# Largest work-function shift from a depolarising oxygen termination

## Question

Oxygen atoms terminate a metal gate where it meets a dielectric. Their areal density is $N$. Each carries a charge that forms a dipole with the screening charge in the metal, and the dipoles weaken one another.

- **(a)** Find the shift of the effective work function for a given dipole moment.
- **(b)** Find the field that one termination produces at another.
- **(c)** Sum this field over a square lattice.
- **(d)** Find the moment as a function of $N$.
- **(e)** Find the coverage that gives the largest shift, and the ratio of that shift to its undepolarised value.
- **(f)** Evaluate the result for a model of oxygen at the Mo/HfO₂ interface.

## Premises and conventions

SI units are used, $e>0$ is the elementary charge, and $z$ points from the metal into the dielectric.

1. The metal fills $z<0$ and is a perfect conductor. A homogeneous dielectric of permittivity $\varepsilon=\varepsilon_0\varepsilon_r$ fills $z>0$.
2. Each termination is a point charge $q$ at a fixed height $d$. Its moment is defined as $p=qd$, without the image charge. For oxygen $q<0$, so the positive quantity $m=-p$ is used for the size of the moment.
3. The terminations form a square lattice of spacing $a=N^{-1/2}$ at every coverage, and all carry the same moment.
4. The spacing is large compared with the height. Fields between different sites are therefore taken to leading order in $d/a$.
5. The moment responds linearly to the normal field $E$ of the other sites: $p=p_0+\alpha E$, with $\alpha>0$. Here $p_0$ and $\alpha$ belong to a single site at the interface, with the effect of its own image included.
6. No external field is applied, and all other contributions to the effective work function are independent of $N$.

The effective work function $\Phi$ is the energy needed to take an electron from the Fermi level of the gate to the vacuum reference level attached to the dielectric. Its shift $\Delta\Phi$ is measured from the interface with $N=0$.

## Solution

### (a) Shift for a given moment [3 marks]

Averaged over the plane, the terminations form a sheet of charge density $Nq$ at $z=d$. The conductor carries the opposite density $-Nq$ on its surface. By Gauss's law the averaged field is

$$
\bar E_z=-\frac{Nq}{\varepsilon}\quad(0<z<d),\qquad \bar E_z=0\quad(z>d).
$$

The potential beyond the sheet, relative to the metal, is then

$$
\Delta V=-\int_0^d \bar E_z\,dz=\frac{Nqd}{\varepsilon}=\frac{Np}{\varepsilon}.
$$

An electron has potential energy $-eV$, so the reference level on the dielectric side moves by $-e\,\Delta V$ relative to the Fermi level:

$$
\Delta\Phi=-\frac{eNp}{\varepsilon_0\varepsilon_r}=\frac{eNm}{\varepsilon_0\varepsilon_r}.
$$

Negative oxygen outside the metal has $m>0$ and raises the effective work function.

### (b) Field of one termination at another [4 marks]

The potential must be constant on the conductor. This is achieved by an image charge $-q$ at $z=-d$. At lateral distance $r$ and height $z>0$ the potential of one termination with its image is

$$
V(r,z)=\frac{q}{4\pi\varepsilon}\left[\frac{1}{\sqrt{r^2+(z-d)^2}}-\frac{1}{\sqrt{r^2+(z+d)^2}}\right].
$$

Differentiation gives the normal field

$$
E_z=-\frac{\partial V}{\partial z}
=\frac{q}{4\pi\varepsilon}\left[\frac{z-d}{\left(r^2+(z-d)^2\right)^{3/2}}-\frac{z+d}{\left(r^2+(z+d)^2\right)^{3/2}}\right].
$$

The neighbouring charge sits at $z=d$. The first term vanishes there, which leaves

$$
E_z(r,d)=-\frac{2qd}{4\pi\varepsilon\,(r^2+4d^2)^{3/2}}.
$$

By premise 4 the leading order in $d/r$ is used:

$$
E_z=-\frac{2p}{4\pi\varepsilon\,r^3}.
$$

The factor 2 comes from the image charge. The minus sign shows that the field opposes the moment that produces it.

### (c) Sum over the lattice [4 marks]

The other sites lie at distances $r=a\sqrt{i^2+j^2}$, where $i$ and $j$ are integers that are not both zero. With $a^{-3}=N^{3/2}$ the total field at a site is

$$
E=-\frac{2p}{4\pi\varepsilon}\,S\,N^{3/2},\qquad
S=\sum_{(i,j)\ne(0,0)}\frac{1}{(i^2+j^2)^{3/2}}.
$$

The sum converges absolutely, because the number of sites in a ring grows as $r\,dr$ while each term falls as $r^{-3}$. It may therefore be rearranged.

Jacobi's two-square theorem states that a positive integer $n$ can be written as $i^2+j^2$ in $4\sum_{l|n}\chi(l)$ ways, where the sum runs over the divisors $l$ of $n$. Here $\chi(l)=0$ for even $l$, $\chi(l)=1$ for $l=1,5,9,\dots$ and $\chi(l)=-1$ for $l=3,7,11,\dots$. Setting $n=lk$ separates the sum into two factors:

$$
S=4\sum_{k=1}^{\infty}\sum_{l=1}^{\infty}\frac{\chi(l)}{(lk)^{3/2}}
=4\left[\sum_{k=1}^{\infty}\frac{1}{k^{3/2}}\right]\left[\sum_{s=0}^{\infty}\frac{(-1)^s}{(2s+1)^{3/2}}\right].
$$

The first bracket is the Riemann zeta function $\zeta(3/2)$. The second is the imaginary part of the polylogarithm $\mathrm{Li}_{3/2}(\mathrm i)=\sum_{n\ge1}\mathrm i^n/n^{3/2}$, because even powers of $\mathrm i$ are real and odd powers alternate between $\mathrm i$ and $-\mathrm i$. The value is

$S=$ 9.0336.

### (d) Self-consistent moment [3 marks]

Inserting the field into the linear response gives an equation with $p$ on both sides:

$$
p=p_0-\alpha\,\frac{2S N^{3/2}}{4\pi\varepsilon_0\varepsilon_r}\,p.
$$

Write the polarisability as a volume, $\alpha=4\pi\varepsilon_0\alpha_v$, and define

$$
c=\frac{2S\alpha_v}{\varepsilon_r}.
$$

Collecting the terms in $p$ gives $p\,(1+cN^{3/2})=p_0$. With $m_0=-p_0$,

$$
m=\frac{m_0}{1+cN^{3/2}}.
$$

The constant $c$ is a volume, and $N^{3/2}$ is an inverse volume, so the denominator is dimensionless. Substitution into the result of part (a) yields

$$
\boxed{\;\Delta\Phi(N)=\frac{e m_0}{\varepsilon_0\varepsilon_r}\,\frac{N}{1+cN^{3/2}}\;}
$$

Two limits follow. For $cN^{3/2}\ll1$ the shift grows in proportion to $N$. For $cN^{3/2}\gg1$ it falls as $N^{-1/2}$, because each moment then decreases faster than the number of moments increases. A maximum must lie between them.

### (e) The largest shift [5 marks]

The prefactor is positive and independent of $N$. It is enough to maximise

$$
f(N)=\frac{N}{1+cN^{3/2}}.
$$

The quotient rule gives

$$
f'(N)=\frac{(1+cN^{3/2})-N\cdot\tfrac32 cN^{1/2}}{(1+cN^{3/2})^2}
=\frac{1-\tfrac12 cN^{3/2}}{(1+cN^{3/2})^2}.
$$

The denominator is positive, so the numerator fixes the sign. It decreases steadily with $N$ and vanishes once, at $cN^{3/2}=2$. Hence $f$ rises up to

$$
\boxed{\;N^*=\left(\frac{2}{c}\right)^{2/3}=\left(\frac{\varepsilon_r}{S\alpha_v}\right)^{2/3}\;}
$$

and falls beyond it. This stationary point is the global maximum for $N\ge0$.

At the maximum $1+cN^{*3/2}=3$. The undepolarised shift at the same coverage is obtained by setting $c=0$ while $m_0$ and $N=N^*$ are kept. It equals $em_0N^*/(\varepsilon_0\varepsilon_r)$, so

$$
\boxed{\;\Delta\Phi_{\max}=\frac13\,\frac{e m_0N^*}{\varepsilon_0\varepsilon_r}
=\frac{e m_0}{3\varepsilon_0\varepsilon_r}\left(\frac{\varepsilon_r}{S\alpha_v}\right)^{2/3}\;}
$$

The ratio of one third does not depend on $m_0$, $\alpha_v$, $\varepsilon_r$ or $S$. It follows from the exponent $3/2$ alone: the relative gain in the number of dipoles, $dN/N$, balances the relative loss of moment,

$$
-\frac{dm}{m}=\frac32\,\frac{cN^{3/2}}{1+cN^{3/2}}\,\frac{dN}{N},
$$

when the fraction $cN^{3/2}/(1+cN^{3/2})$ equals $2/3$. Two thirds of the original moment are then lost and one third remains.

**Shape of the curve.** Let $x=N/N^*$. Since $cN^{*3/2}=2$,

$$
\frac{\Delta\Phi(N)}{\Delta\Phi_{\max}}=\frac{3x}{1+2x^{3/2}}.
$$

**Finite number of sites.** Let the interface offer at most $N_s$ sites per area. If $N^*\le N_s$, the maximum can be reached. If $N^*>N_s$, the shift still rises throughout the accessible range, and its largest value is $\Delta\Phi(N_s)$.

### (f) Illustration: oxygen at the Mo/HfO₂ interface [5 marks]

The polycrystalline work function of Mo is 4.39 eV (compiled value, Tran 2019). The model takes it as the effective work function at $N=0$, which assumes that the oxygen-free interface has no dipole step of its own. The other inputs are assumed model parameters:

| Assumed parameter | Value |
|---|---|
| Background permittivity $\varepsilon_r$ | 2 |
| Polarisability volume $\alpha_v$ | 10 Å³ |
| Charge of an isolated termination, $-q_0/e$ | 0.5 |
| Height $d$ | 0.4 Å |
| Site density $N_s$ | 10¹⁵ cm⁻² |

**Moment and depolarisation constant.** The isolated moment is $m_0=-q_0d=$ 0.200 $e$ Å. The depolarisation constant is $c=2S\alpha_v/\varepsilon_r=$ 90.3 Å³.

**Optimum coverage.** From $N^*=(2/c)^{2/3}$,

$N^*=$ 7.88 × 10¹⁴ cm⁻².

This is 0.788 of the site density, so the maximum is accessible in the model. The lattice spacing at this coverage is $a=$ 3.56 Å.

**Check of premise 4.** The result of part (b) before the leading order was taken shows that the field of a nearest neighbour is smaller than the value used by the factor $[1+(2d/a)^2]^{-3/2}=$ 0.929.

**Largest shift.** Without depolarisation, the coverage $N^*$ would give 1.43 eV. One third of this remains:

$\Delta\Phi_{\max}=$ 0.476 eV.

The effective work function of the model gate rises from 4.39 eV to 4.87 eV.

**Effect of coverage.** Half the optimum coverage gives 0.879 of the largest shift, or 0.418 eV. Filling every site gives 0.469 eV, which is below the maximum although more oxygen is present. These shifts belong to the model with its assumed parameters.

The coverage $N$ is varied up to the site density in the figure, which shows $\Delta\Phi$ with and without depolarisation for fixed $\varepsilon_r=$ 2, $\alpha_v=$ 10 Å³ and $m_0=$ 0.200 $e$ Å. The two curves start together and then separate. At $N^*$ the depolarised shift has a broad, flat maximum at one third of the height of the straight line.

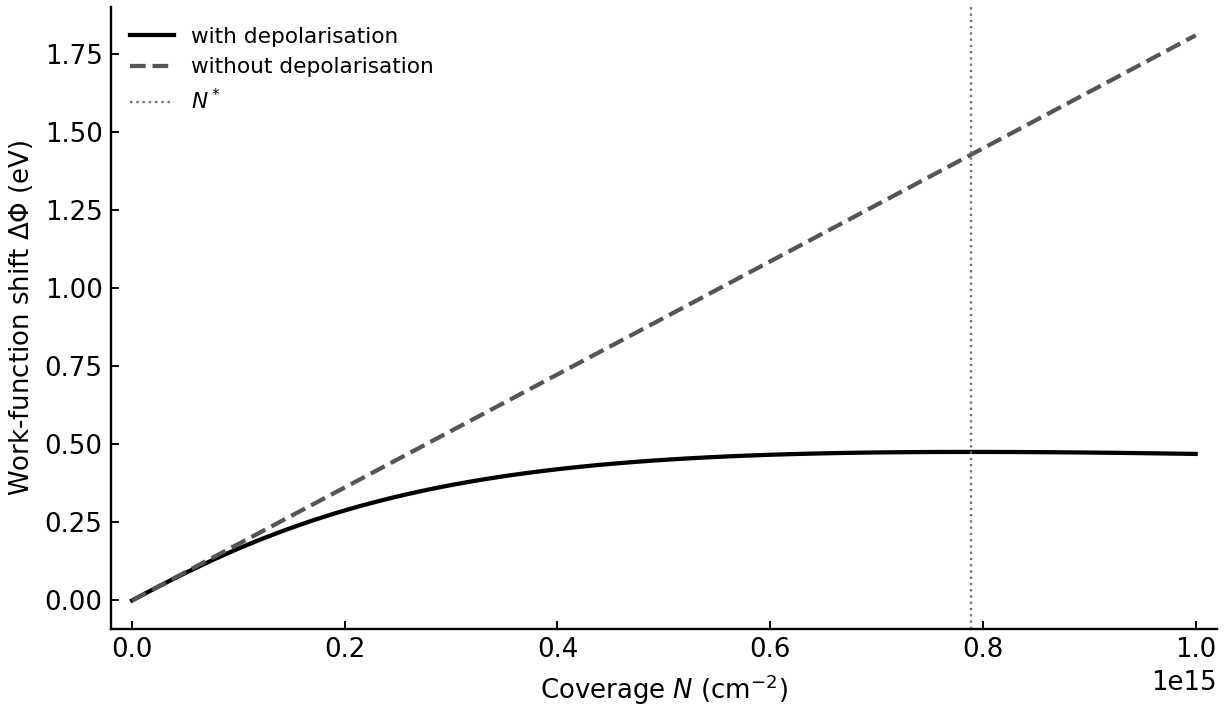

